## Question: How does the gate-drain depletion extension slow a MESFET?

I am modelling a 4H-SiC MESFET biased from 20 to 60 V. Beyond the drain end of the gate there is a depleted extension of length $W_d$, which electrons cross at the saturated velocity $v_s$. I have seen the delay written as

$$\tau_d=\frac{W_d}{\alpha v_s},\qquad \alpha=2 .$$

Why isn't it the full transit time $W_d/v_s$? When is $\alpha$ larger than 2? And does this delay make $f_T$ fall as $V_{DS}$ rises?

## Answer

An electron in the extension has left the channel under the gate, but part of its image charge is still on the gate. The gate terminal must supply that charge, and this is the delay. Six problems build the result.

**Conventions.** $q>0$ is the elementary charge, so an electron carries $-q$. The coordinate $x$ runs from the gate edge ($x=0$) to the drain-side edge of the depletion region ($x=W_d$). Currents into the gate and drain terminals count as positive. Small signals vary as $e^{j\omega t}$. The velocity is $v_s$ throughout the extension, and the permittivity $\varepsilon$ is uniform.

### Problem 1: The image of one sheet of electrons

Treat the gate edge and the drain edge as parallel conducting planes at fixed potentials. A sheet of electrons with charge $-\sigma$ per area sits at $x$. What charge does it induce on the gate plane?

**Solution.** By superposition, the sheet's own field can be found with both planes grounded. Let this field be $E_1$ on the gate side of the sheet and $E_2$ on the drain side. Equal potentials of the planes and Gauss's law at the sheet require

$$E_1x+E_2(W_d-x)=0,\qquad \varepsilon(E_2-E_1)=-\sigma .$$

Eliminating $E_2$ gives $\varepsilon E_1=\sigma(1-x/W_d)$. This is the charge per area induced on the gate plane, so

$$\sigma_{\rm ind}=+\sigma\,g(x),\qquad g(x)=1-\frac{x}{W_d}.$$

The function $g$ is the Ramo weight. For other electrode shapes, the Shockley–Ramo theorem gives the same rule, with $g$ the solution of Laplace's equation that equals 1 on the gate and 0 on every other electrode.

### Problem 2: From image charge to delay

A steady electron stream carries a current of magnitude $I$ through the extension. How much gate charge does it induce, and how does that charge change with $I$?

**Solution.** The stream has a charge of magnitude $I/v_s$ per length. Weighting each element by $g$ gives

$$Q_{\rm ind}=\frac{I}{v_s}\int_0^{W_d}g(x)\,dx .$$

The delay is the gate charge needed per unit change of current:

$$\boxed{\;\tau_d=\frac{dQ_{\rm ind}}{dI}=\frac{W_d}{\alpha v_s},\qquad \alpha=\frac{W_d}{\int_0^{W_d}g\,dx}\;}$$

For the linear weight the integral is $W_d/2$, hence $\alpha=2$. The factor is the inverse of the mean weight along the path: averaged over the crossing, half of each electron's image is on the gate.

### Problem 3: What the terminals see

The current injected at $x=0$ now has a small alternating part of amplitude $i_0$. Find the gate current it causes and the effect on $f_T$.

**Solution.** The modulation travels with the electrons, so the charge per length has amplitude $(i_0/v_s)e^{-j\omega x/v_s}$. The gate current is the time derivative of the induced charge:

$$i_g=\frac{j\omega i_0}{v_s}\int_0^{W_d}g(x)\,e^{-j\omega x/v_s}\,dx .$$

For the linear weight, with $\theta=\omega W_d/v_s$, the integral gives

$$\frac{i_g}{i_0}=1-\frac{1-e^{-j\theta}}{j\theta}=\frac{j\theta}{2}+O(\theta^2).$$

The leading term is $j\omega W_d/(2v_s)=j\omega\tau_d$, in agreement with Problem 2. For a general weight, setting the exponential to 1 gives $i_g=j\omega\tau_d i_0$ to first order in $\omega$.

Let $j\omega\tau_0 i_0$ be the gate current that supplies all other gate charge, including the charge that controls the channel. The drain current differs from $i_0$ by terms of order $\omega$. To first order, therefore,

$$\frac{i_{g,\rm total}}{i_d}=j\omega(\tau_0+\tau_d).$$

Define $f_T$ as the frequency at which this first-order ratio, extrapolated, has magnitude 1. Then

$$f_T=\frac{1}{2\pi(\tau_0+\tau_d)} .$$

### Problem 4: The length of the extension, and its moving edge

The extension has donor density $N$ and electron density $n=J/(qv_s)<N$, where $J$ is the magnitude of the current density. A fixed voltage $V$ lies across it, and the field vanishes at $x=W_d$. Find $W_d$. Does the delay change because $W_d$ itself moves with the current?

**Solution.** The net charge density is $q(N-n)$. Integrating Gauss's law from the drain edge gives a field of magnitude $q(N-n)(W_d-x)/\varepsilon$. Integrating this field over the extension gives

$$V=\frac{q(N-n)W_d^2}{2\varepsilon}\quad\Rightarrow\quad W_d=\sqrt{\frac{2\varepsilon V}{q(N-n)}} .$$

The field lines from the positive net charge end on the gate plane, whose charge per area is

$$\sigma_G=-q(N-n)W_d=-\sqrt{2\varepsilon q(N-n)V}.$$

Differentiate at fixed $V$, so that the edge is free to move:

$$\frac{d\sigma_G}{dn}=\frac12\sqrt{\frac{2\varepsilon qV}{N-n}}=\frac{qW_d}{2}.$$

Since $dJ=qv_s\,dn$, it follows that $d\sigma_G/dJ=W_d/(2v_s)$. The edge moves, yet the slow-signal delay is the one found with a fixed edge.

### Problem 5: When the field spreads in two dimensions

Replace the gate plane by a thin gate on the surface $y=0$, occupying $x\le 0$, with the semiconductor at $y>0$. The drain edge is a deep conducting wall at $x=W_d$. No flux leaves through the free surface between them. Electrons travel just below that surface. Find $\alpha$.

**Solution.** Use the scaled coordinates $s=1-x/W_d$ and $t=y/W_d$, and try

$$g=\frac{2}{\pi}\,\mathrm{Re}\,\arcsin(s+jt)=\frac2\pi\arcsin\frac{\sqrt{(s+1)^2+t^2}-\sqrt{(s-1)^2+t^2}}{2}.$$

This has every required property:

- It is the real part of an analytic function, so it satisfies Laplace's equation.
- On the gate ($t=0$, $s\ge1$) the fraction equals 1, so $g=1$.
- On the wall ($s=0$) the two roots cancel, so $g=0$.
- On the free surface ($t=0$, $0<s<1$) the derivative $\partial g/\partial t$ vanishes, so no flux leaves.

Along the electron path the weight is $g=(2/\pi)\arcsin(1-x/W_d)$. Its mean is

$$\frac2\pi\int_0^1\arcsin s\,ds=\frac2\pi\left(\frac\pi2-1\right)=1-\frac2\pi ,$$

which gives

$$\alpha=\frac{\pi}{\pi-2},$$

or 2.752. The arcsine is convex between $s=0$ and $s=1$, so this weight lies below the straight line joining the same end values. The electron's image therefore leaves the gate earlier in the crossing, and the delay is shorter for the same $W_d$ and $v_s$.

Compared with the linear weight of the parallel planes, the weight of the surface gate facing a deep wall drops more steeply just past the gate edge and stays lower until both reach zero at the drain edge. The figure shows the two weights along the electron path against $x/W_d$. The area under each curve is the mean weight $1/\alpha$, which is 1/2 for the planes and 0.363 for the surface gate.

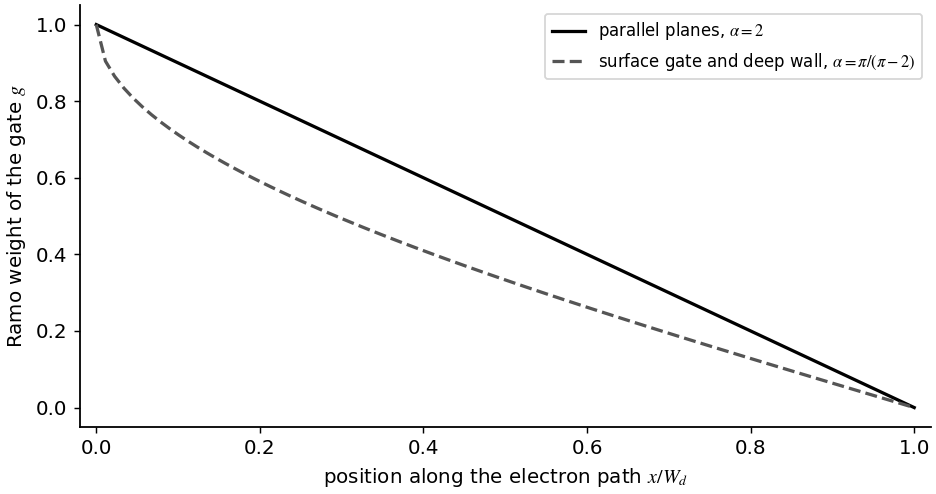

Spreading alone does not raise $\alpha$. Suppose the drain were also a thin surface electrode, the mirror image of the gate. The gate and drain weights add to 1, and reflection exchanges them, so $g(x)+g(W_d-x)=1$. The mean weight is then 1/2 and $\alpha=2$ again. In the wall geometry it is the unequal shape of the electrodes that makes $\alpha$ larger.

### Problem 6: The MESFET from 20 to 60 V

Find how $f_T$ depends on drain voltage, and evaluate it for a model 4H-SiC MESFET.

**Solution.** Write $V=V_{DS}-V_K$, where $V_K$ is the part of the drain voltage that does not fall across the extension. Hold $V_K$, $N$, $n$, $v_s$, $\alpha$ and $\tau_0$ fixed. Then $\tau_d\propto\sqrt V$, and differentiating $f_T$ gives

$$\frac{d\ln f_T}{d\ln V}=-\frac12\,\frac{\tau_d}{\tau_0+\tau_d}<0 .$$

So $f_T$ falls as the drain voltage rises.

All device parameters here are assumed values for the model:

- relative permittivity 10
- donor density $N$ = 10¹⁷ cm⁻³
- electron density in the extension $n$ = 4 × 10¹⁶ cm⁻³
- saturated velocity $v_s$ = 10⁷ cm/s
- voltage offset $V_K$ = 5 V
- all other delay $\tau_0$ = 10 ps

At $V_{DS}$ = 60 V the extension carries 55.0 V. Problem 4 gives $W_d$ = 1007 nm. The full transit time is 10.1 ps, and the linear weight turns it into a delay of 5.03 ps. Adding $\tau_0$ gives $f_T$ = 10.6 GHz.

The last column below uses the weight of Problem 5. It assumes the same $W_d$ at each voltage, so that the two columns for $f_T$ differ through $\alpha$ alone.

| $V_{DS}$ (V) | $W_d$ (nm) | $\tau_d$, $\alpha=2$ (ps) | $f_T$, $\alpha=2$ (GHz) | $f_T$, $\alpha=\pi/(\pi-2)$ (GHz) |
|---|---|---|---|---|
| 20 | 525.7 | 2.63 | 12.6 | 13.4 |
| 40 | 803.0 | 4.01 | 11.4 | 12.3 |
| 60 | 1007 | 5.03 | 10.6 | 11.7 |

From 20 to 60 V, the model's $f_T$ drops by 16.0 percent with the linear weight and by 12.8 percent with the two-dimensional one. The larger $\alpha$ raises $f_T$ at each voltage and weakens its fall, but does not remove it.

**In short:** the delay is the transit time multiplied by the mean Ramo weight of the gate. That mean is 1/2 for a linear weight and smaller for the surface gate facing a deep drain wall. With the other delays fixed, $f_T$ falls with $V_{DS}$ because the extension lengthens.